# Appendix: The subleading term in the Aymerich-Humet interpolation and the thermopower of degenerate n-type germanium

The Aymerich-Humet interpolation for Fermi-Dirac integrals has the right leading behaviour at both ends of the degeneracy range. The assumption examined here is that these two leading limits are enough, so that the next term of the degenerate expansion need not be imposed. The thermopower limited by ionised impurities tests this assumption, because the leading powers of its two integrals cancel.

## 1. Conventions and the thermopower

Energies are measured from the conduction-band edge, with $x=E/k_BT$ and $\eta=E_F/k_BT$. The Fermi-Dirac integrals carry the normalising gamma function,

$$F_j(\eta)=\frac{1}{\Gamma(j+1)}\int_0^\infty\frac{x^j\,dx}{1+e^{x-\eta}} .$$

With $f=1/(1+e^{x-\eta})$, integration by parts gives, for $j>-1$,

$$\int_0^\infty x^{j+1}\left(-\frac{df}{dx}\right)dx=\Gamma(j+2)\,F_j(\eta). \tag{1}$$

The transport model has electrons in equivalent parabolic valleys, no holes, and a relaxation time $\tau\propto E^{3/2}$. This is the ionised-impurity law with its screening logarithm held constant. In the linearised Boltzmann equation the conductivity at energy $E$ is then weighted by $E^{3/2}\tau\propto x^3$, and the thermopower is

$$S=-\frac{k_B}{e}\,s,\qquad s=\frac{\int_0^\infty (x-\eta)\,x^3(-df/dx)\,dx}{\int_0^\infty x^3(-df/dx)\,dx}.$$

Equation (1) turns the denominator into $6F_2$ and the part of the numerator with $x^4$ into $24F_3$. Hence

$$s=\frac{4F_3(\eta)}{F_2(\eta)}-\eta. \tag{2}$$

## 2. Where the assumption enters

The interpolation, marked by a superscript I, adds two reciprocals:

$$\frac{1}{F_j^{\rm I}(\eta)}=e^{-\eta}+\frac{\Gamma(j+2)\,2^{j+1}}{B_j^{\,j+1}},\qquad B_j=b+\eta+\left(|\eta-b|^c+a^c\right)^{1/c}, \tag{3}$$

$$a^2=1+\frac{15}{4}(j+1)+\frac{(j+1)^2}{40},\qquad b=1.8+0.61\,j,\qquad c=2+(2-\sqrt2)\,2^{-j}.$$

For the two orders needed in equation (2) the constants are as follows.

| $j$ | $a$ | $b$ | $c$ |
|---|---|---|---|
| 2 | 3.53 | 3.02 | 2.15 |
| 3 | 4.05 | 3.63 | 2.07 |

**Non-degenerate end.** For $\eta\to-\infty$ the bracket $B_j$ tends to the constant $2b$. The second term of equation (3) stays finite while $e^{-\eta}$ grows, so $F_j^{\rm I}\to e^{\eta}$, the Boltzmann limit.

**Degenerate end.** For $\eta\to+\infty$ the constants $\pm b$ cancel and $B_j\to2\eta$. The exponential vanishes, which leaves $F_j^{\rm I}\to\eta^{j+1}/\Gamma(j+2)$. This is the integral over a filled band up to $\eta$.

Both limits hold for any $a>0$, $b>0$ and $c>1$. They therefore place no condition on how fast the degenerate limit is approached. That is where the assumption enters: the rate of approach is left to the constants $a$, $b$ and $c$.

To find this rate, take $\eta>b$ and expand the root for $a\ll\eta-b$:

$$B_j=2\eta+\frac{a^c}{c\,(\eta-b)^{c-1}}+\dots$$

Raising $B_j/2\eta$ to the power $j+1$ gives

$$F_j^{\rm I}=\frac{\eta^{j+1}}{\Gamma(j+2)}\left(1+\kappa_j+\dots\right),\qquad \kappa_j=\frac{K_j}{\eta\,(\eta-b)^{c-1}},\qquad K_j=\frac{(j+1)\,a^c}{2c}, \tag{4}$$

with $K_2=10.5$ and $K_3=17.5$. The exponential term of equation (3) has been dropped here, since its relative effect falls as $\eta^{j+1}e^{-\eta}$. At large $\eta$ the interpolation thus approaches its limit as $\eta^{-c}$, with $c>2$.

## 3. The term that was not imposed

The Fermi-Dirac integral itself fixes the rate of approach. In equation (1) set $x=\eta+t$, so that $-df/dx=1/[4\cosh^2(t/2)]$, an even function of $t$. For integer $j$, extend the lower limit to $x=-\infty$. The added piece, after the reflection $x\to-x$ and division by $\Gamma(j+2)$, is $(-1)^{j+1}F_j(-\eta)$. The magnitude of this quotient is below $e^{-\eta}$, because the Fermi function lies below the Boltzmann factor.

The extended integral needs the moments of the even weight:

$$\int_{-\infty}^{\infty}\frac{t^{m}\,dt}{4\cosh^2(t/2)}=1,\quad \frac{\pi^2}{3},\quad \frac{7\pi^4}{15}\qquad\text{for } m=0,\,2,\,4 .$$

The binomial expansion of $(\eta+t)^{j+1}$ then gives

$$F_2(\eta)=\frac{\eta^3+\pi^2\eta}{6}+F_2(-\eta),\qquad F_3(\eta)=\frac{\eta^4+2\pi^2\eta^2+7\pi^4/15}{24}-F_3(-\eta). \tag{5}$$

The first relative correction to the leading power is therefore

$$\sigma_j=\frac{\pi^2 j(j+1)}{6\,\eta^2},\qquad \sigma_2=\frac{\pi^2}{\eta^2},\qquad \sigma_3=\frac{2\pi^2}{\eta^2}. \tag{6}$$

Dropping the assumption means replacing $\kappa_j$ by $\sigma_j$. To first order the interpolated integral must be multiplied by $1+\delta_j$, where

$$\delta_j=\sigma_j-\kappa_j. \tag{7}$$

Since $\kappa_j$ falls faster than $\eta^{-2}$, the ratio $\kappa_j/\sigma_j$ tends to zero. Deep in the degenerate range the correction becomes the whole Sommerfeld term.

## 4. What the correction does to the thermopower

At the non-degenerate end $F_3/F_2$ and its interpolated counterpart both tend to 1. Equation (2) then gives $s\to4-\eta$ in both cases, and the leading limits are sufficient.

At the degenerate end they are not. The leading powers give $4F_3/F_2=\eta$, which the last term of equation (2) removes. The thermopower comes from the next terms. Inserting equation (5) without the exponentially small remainders yields

$$s=\frac{\pi^2\eta^2+7\pi^4/15}{\eta\,(\eta^2+\pi^2)}\;\longrightarrow\;\frac{\pi^2}{\eta}. \tag{8}$$

The interpolation gives instead, to first order, $s^{\rm I}=\eta(\kappa_3-\kappa_2)$. The first correction to the interpolated thermopower is the difference,

$$\Delta s=\eta\,(\delta_3-\delta_2)=\frac{\pi^2}{\eta}-\eta\,(\kappa_3-\kappa_2). \tag{9}$$

Two consequences follow.

1. A small error in the integrals is amplified. Varying equation (2) gives the relative change $(1+\eta/s)(\delta_3-\delta_2)$, and by equation (8) the factor $1+\eta/s$ grows as $\eta^2/\pi^2$.
2. The order-3 exponent $c$ is the smaller of the two, so $s^{\rm I}$ falls as $K_3\,\eta^{1-c}$ with that exponent. This is faster than $1/\eta$, and the ratio $s^{\rm I}/s$ tends to zero as $\eta\to\infty$.

## 5. Size of the correction in model n-type germanium

The model gas has an assumed Fermi level 50 meV above the conduction-band edge, held fixed as the temperature changes. With an assumed density-of-states mass of 0.55 $m_e$, all valleys included, the electron density is

$$n=2\left(\frac{m_dk_BT}{2\pi\hbar^2}\right)^{3/2}F_{1/2}(\eta),$$

which equals 2.07 × 10¹⁹ cm⁻³ at 20 K. The mass enters this density and not $s$, which depends on $\eta$ alone.

The table compares $s$ from equation (8) with $s^{\rm I}$ from the full interpolation (3). The columns headed "deficit" give the fraction by which the interpolated quantity lies below the one obtained from equation (5).

| $T$ (K) | $\eta$ | deficit of $F_2^{\rm I}$ (%) | deficit of $F_3^{\rm I}$ (%) | $s$ | $s^{\rm I}$ | $\Delta s$, eq. (9) | deficit of $s^{\rm I}$ (%) |
|---|---|---|---|---|---|---|---|
| 20 | 29.0 | 0.307 | 0.460 | 0.338 | 0.293 | 0.0457 | 13.4 |
| 10 | 58.0 | 0.110 | 0.171 | 0.170 | 0.134 | 0.0356 | 20.9 |
| 5 | 116 | 0.0333 | 0.0514 | 0.0850 | 0.0639 | 0.0211 | 24.9 |

Both interpolated integrals are low by less than one percent in every row, yet the thermopower is low by more than a tenth. At 20 K the amplification factor $1+\eta/s$ is 86.8. The deficit of the thermopower grows down the table as cooling raises $\eta$.

In physical units, at 20 K equation (8) gives $S$ = −2.91 × 10⁻⁵ V/K and the interpolation gives −2.52 × 10⁻⁵ V/K. Adding $\Delta s$ to $s^{\rm I}$ reduces the relative error in magnitude from 13.4 % to 0.142 %.

The sign of the error depends on the degeneracy. At $\eta=10$ the interpolated thermopower is too large in magnitude, and at $\eta=20$ it is too small. The two curves cross at $\eta$ = 15.9. Near this crossing the difference is small because the errors of the two orders compensate in equation (2), and the first-order formula (9) is not a substitute for the full difference.

## 6. Imposing the term inside the bracket

The missing term can also be built into equation (3). Setting $c=2$ in equation (4) gives a relative correction $(j+1)a^2/[4\eta(\eta-b)]$. Its leading part equals $\sigma_j$ if

$$a^2=\frac{2\pi^2 j}{3}. \tag{10}$$

With $b$ unchanged, the expansion of $1/(\eta-b)$ introduces a further factor $1+b/\eta$. Writing $b_2$ and $b_3$ for the values of $b$ at the two orders, the retuned thermopower is

$$s^{\rm R}=\frac{\pi^2}{\eta}\left(1+\frac{2b_3-b_2}{\eta}+\dots\right),\qquad 2b_3-b_2=4.24. \tag{11}$$

The limit $\pi^2/\eta$ is restored, but equation (8) has no term of relative order $1/\eta$, so the retuned form approaches it from above. In the model gas $s^{\rm R}$ is too large by 16.8 % at 20 K and by 3.79 % at 5 K. Compared with the original constants, the error is larger at the higher of these temperatures and smaller at the lower one.

The original and the retuned interpolation are compared with equation (8) through the ratios $s^{\rm I}/s$ and $s^{\rm R}/s$, plotted against $\eta$ with the constants of each form held fixed. The original form crosses the correct value at $\eta$ = 15.9 and then falls increasingly below it, whereas the retuned form stays above and approaches it as $\eta$ grows.

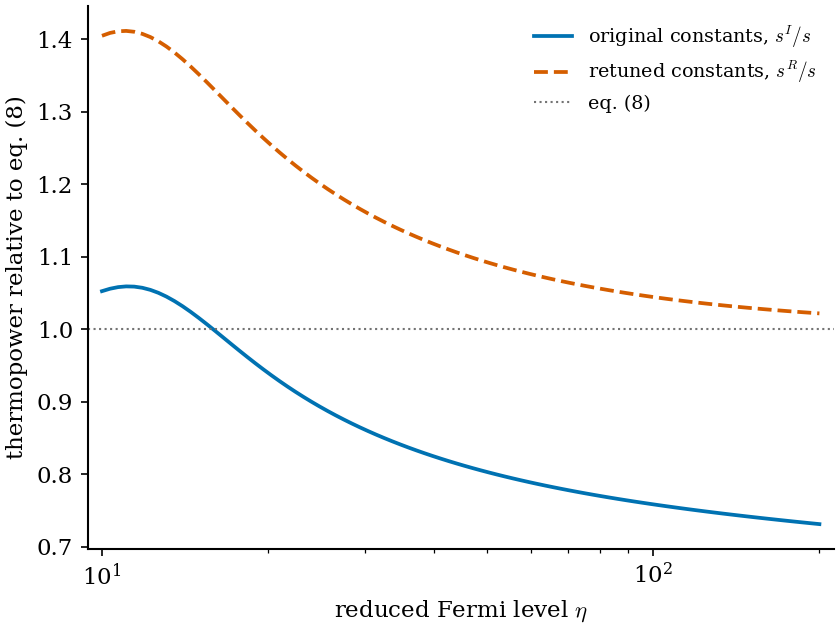

In the degenerate rows of the table, equation (8) avoids both errors: it keeps the subleading terms of $F_2$ and $F_3$ and omits remainders bounded by $e^{-\eta}$ in each integral.